# Propene yield from propyne on a single shared site

Propyne (A) is hydrogenated to propene (B), and propene is hydrogenated further to propane (C). How much propene can a closed reactor contain at best? The smallest surface model that answers this has one site with three states: empty, holding A, or holding B. Its closed solution gives the largest yield in terms of two dimensionless numbers, $s$ and $c$.

## Premises

The model stands for a palladium catalyst with identical, independent sites. All its rate constants are assumed values, so the numerical results belong to the model.

1. A and B compete for the same sites, and a site holds at most one molecule.
2. Hydrogen atoms sit on separate sites at constant coverage. The hydrogenation steps then have constant first-order rate constants $k_1$ (A* to B*) and $k_2$ (B* to C). An asterisk marks an adsorbed molecule.
3. Both hydrogenation steps run one way. In the smallest model, C leaves the surface as soon as it forms.
4. The gas is ideal and well mixed, at constant volume and temperature. It starts with A at pressure $p_{A0}$ and without B or C. Hydrogen is replenished to keep its pressure constant.
5. The site probabilities are stationary at each gas composition, and the adsorbed amounts are left out of the gas balance.

A molecule of type $i$ adsorbs on an empty site at the rate $a_i p_i$ and desorbs at the rate $d_i$, with $i$ = A or B.

## Step 1: solve the site

Let $P_0$, $P_A$ and $P_B$ be the probabilities of the three states. For A*, gain equals loss:

$$a_A p_A P_0=(d_A+k_1)P_A .$$

Define the ratio

$$K_A=\frac{a_A}{d_A+k_1},\qquad\text{so that}\qquad P_A=K_A p_A P_0 .$$

This $K_A$ includes the loss of A* by reaction. It tends to the adsorption equilibrium constant $a_A/d_A$ when $k_1/d_A\to0$.

B* forms from A* and by adsorption from the gas. Its balance gives

$$P_B=\frac{k_1K_Ap_A+a_Bp_B}{d_B+k_2}\,P_0 .$$

The three probabilities add up to 1, hence

$$P_0=\frac1D,\qquad D=1+K_Ap_A+\frac{k_1K_Ap_A+a_Bp_B}{d_B+k_2}.$$

$D$ is the adsorption denominator. It depends on both pressures and therefore changes during the run.

## Step 2: divide the two rates

A molecule B* either desorbs, at the rate $d_B$, or reacts, at the rate $k_2$. The probability that it desorbs is

$$s=\frac{d_B}{d_B+k_2}.$$

Let $J_A$ be the net consumption of gaseous A per site, and $J_B$ the net release of gaseous B per site. The balance of A* gives

$$J_A=a_Ap_AP_0-d_AP_A=k_1K_Ap_AP_0 .$$

For B, desorption minus adsorption gives

$$J_B=d_BP_B-a_Bp_BP_0=\left[s\,k_1K_Ap_A-(1-s)\,a_Bp_B\right]P_0 .$$

With the adsorption equilibrium constant $K_B=a_B/d_B$, the last coefficient becomes

$$(1-s)a_B=\frac{k_2a_B}{d_B+k_2}=s\,k_2K_B .$$

For $N$ sites in a volume $V$ at temperature $T$, the pressures obey $dp_A/dt=-(Nk_BT/V)J_A$ and $dp_B/dt=(Nk_BT/V)J_B$, where $k_B$ is the Boltzmann constant. Dividing the two equations cancels the common prefactor and $P_0=1/D$:

$$-\frac{dp_B}{dp_A}=s-c\,\frac{p_B}{p_A},\qquad c=\frac{s\,k_2K_B}{k_1K_A}=\frac{(1-s)\,a_B}{k_1K_A}.$$

The first term is the share of newly formed B* that reaches the gas. The second term is the gaseous B that adsorbs again and is converted to C, per molecule of A consumed.

## Step 3: integrate from the initial gas

Use the remaining fraction $x=p_A/p_{A0}$ and the yield $Y=p_B/p_{A0}$. The rate ratio becomes

$$\frac{dY}{dx}=-s+\frac{cY}{x},\qquad Y(1)=0 .$$

Multiplication by $x^{-c}$ turns this into $d(Yx^{-c})/dx=-s\,x^{-c}$. Integration from $x$ to 1 gives, for $c\neq1$,

$$Y(x)=\frac{s}{1-c}\left(x^c-x\right).$$

The limit $c\to1$ is $Y=-s\,x\ln x$.

At the maximum $dY/dx=0$, which means $c\,x^{c-1}=1$. Therefore

$$x_{\max}=c^{1/(1-c)},\qquad Y_{\max}=\frac{s\,x_{\max}}{c}=s\,c^{c/(1-c)} .$$

The second derivative is $-s\,c\,x^{c-2}$. It is negative for positive $x$, so the stationary point is the single maximum. For $c=1$ the same procedure gives $x_{\max}=1/e$ and $Y_{\max}=s/e$.

## Step 4: put in numbers

The initial propyne pressure is 1000 Pa. The assumed rate constants are:

| Process | Symbol | Value | Unit |
|---|---|---|---|
| adsorption of A | $a_A$ | 2 | 1/(s Pa) |
| desorption of A | $d_A$ | 10 | 1/s |
| A* to B* | $k_1$ | 40 | 1/s |
| adsorption of B | $a_B$ | 2 | 1/(s Pa) |
| desorption of B | $d_B$ | 400 | 1/s |
| B* to C | $k_2$ | 100 | 1/s |

They give $K_A$ = 0.0400 1/Pa and $K_B$ = 0.00500 1/Pa. The two controlling numbers are $s$ = 0.800 and $c$ = 0.250.

The maximum lies at $x_{\max}$ = 0.157, where the yield is $Y_{\max}$ = 0.504. The gas then contains 157 Pa of propyne, 504 Pa of propene and 339 Pa of propane. The propane pressure follows from the balance $p_A+p_B+p_C=p_{A0}$.

The selectivity up to this point, meaning propene present per propyne consumed, is $Y_{\max}/(1-x_{\max})$ = 0.598. It is smaller than $s$ because some propene has adsorbed again and reacted.

Setting $s=1$ treats the adsorption of B as equilibrated. With the same $k_1$, $k_2$, $K_A$ and $K_B$, this would give $c$ = 0.312 and a maximum yield of 0.589. That is larger than the model's yield, because it omits the B* that reacts before it can desorb.

## Step 5: compare with the general statement

The general statement concerns a surface that may hold further species. Suppose that these species enter through empty sites or through the step from B* to C*, and that they leave to the gas. The balances of A* and B* then keep the form of Step 1. The sum of probabilities gains new terms, so $D$ grows, but $J_A$ and $J_B$ still share the factor $1/D$. The rate ratio, the yield curve and its maximum are therefore those of the three-state site, provided that $s$ and $c$ stay constant.

A five-state site tests this. Propane now remains adsorbed as C* until it desorbs, and it can adsorb again. A blocking species I, which does not react, also competes for the site. The additional assumed parameters are:

- propane adsorption constant: 2 1/(s Pa)
- propane desorption rate: 400 1/s
- blocker adsorption rate on an empty site: 2000 1/s
- blocker desorption rate: 100 1/s

Take a gas with 500 Pa of propyne, 300 Pa of propene and 200 Pa of propane. Solving the stationary balances of each model gives:

| Quantity | Three states | Five states |
|---|---|---|
| empty-site probability $P_0$ | 0.0420 | 0.0220 |
| propyne consumption $J_A$ per site, 1/s | 33.6 | 17.6 |
| propene release $J_B$ per site, 1/s | 21.8 | 11.4 |
| ratio $J_B/J_A$ | 0.650 | 0.650 |

The added species lower both rates by the same factor. The ratio equals $s-c\,p_B/p_A$ = 0.650 in both columns. Blocking thus lengthens the time needed to reach the maximum and leaves its height and position unchanged.

## Step 6: read the design rules

**The desorption probability limits the yield.** The factor $c^{c/(1-c)}$ tends to 1 as $c\to0$, so $Y_{\max}\to s$. At fixed $s$, its dependence on $c$ follows from

$$\frac{d}{dc}\ln\frac{Y_{\max}}{s}=\frac{\ln c+1-c}{(1-c)^2}.$$

Since $\ln c<c-1$ for positive $c\neq1$, this derivative is negative. A smaller $c$ raises the yield toward $s$.

**The initial pressure does not change the maximum yield.** Neither $s$ nor $c$ contains $p_{A0}$. Under the stated premises, a different filling pressure changes the time scale and the absolute amount of propene, while $Y_{\max}$ and $x_{\max}$ stay the same.

**Slower over-hydrogenation helps twice.** Halving $k_2$ at fixed values of the other rate constants raises $s$ to 0.889 and lowers $c$ to 0.139. The maximum yield rises from 0.504 to 0.646, and the remaining propyne fraction at the maximum falls from 0.157 to 0.101.

Halving $k_2$ from 100 1/s to 50 1/s raises the propene yield throughout the run and shifts its maximum to a smaller propyne fraction. The plot shows $Y(x)$ for both values, with the other rate constants fixed as in Step 4. The reaction proceeds from right to left along the logarithmic axis, and the vertical lines mark $x_{\max}$.

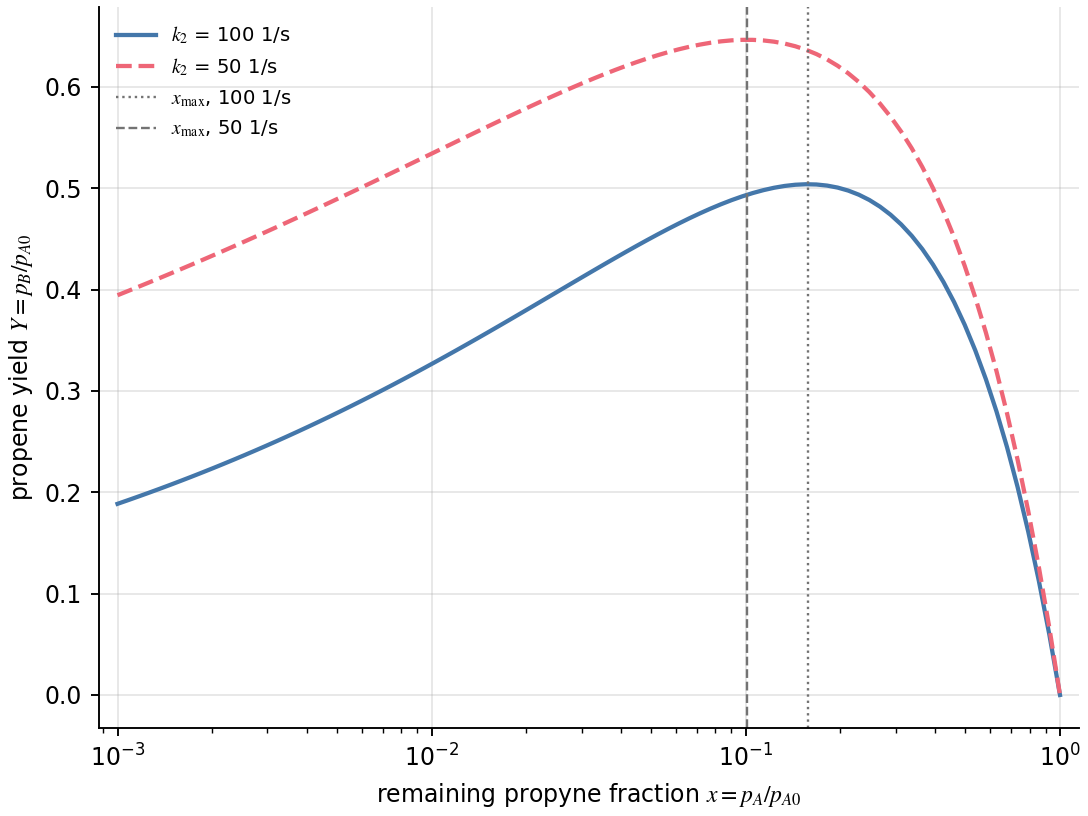

**Faster propene desorption can do the same.** Doubling $d_B$ at fixed $a_B$ gives the same $s$ as halving $k_2$, because $s$ depends on the ratio $k_2/d_B$. The form $c=(1-s)a_B/(k_1K_A)$ shows that $c$ is then the same as well. Both changes lead to the same maximum yield of 0.646.

To apply the result under these premises, find $s$ from the competition between desorption and reaction of B*, find $c$ from the rate ratio, and stop the reaction when the propyne fraction reaches $c^{1/(1-c)}$.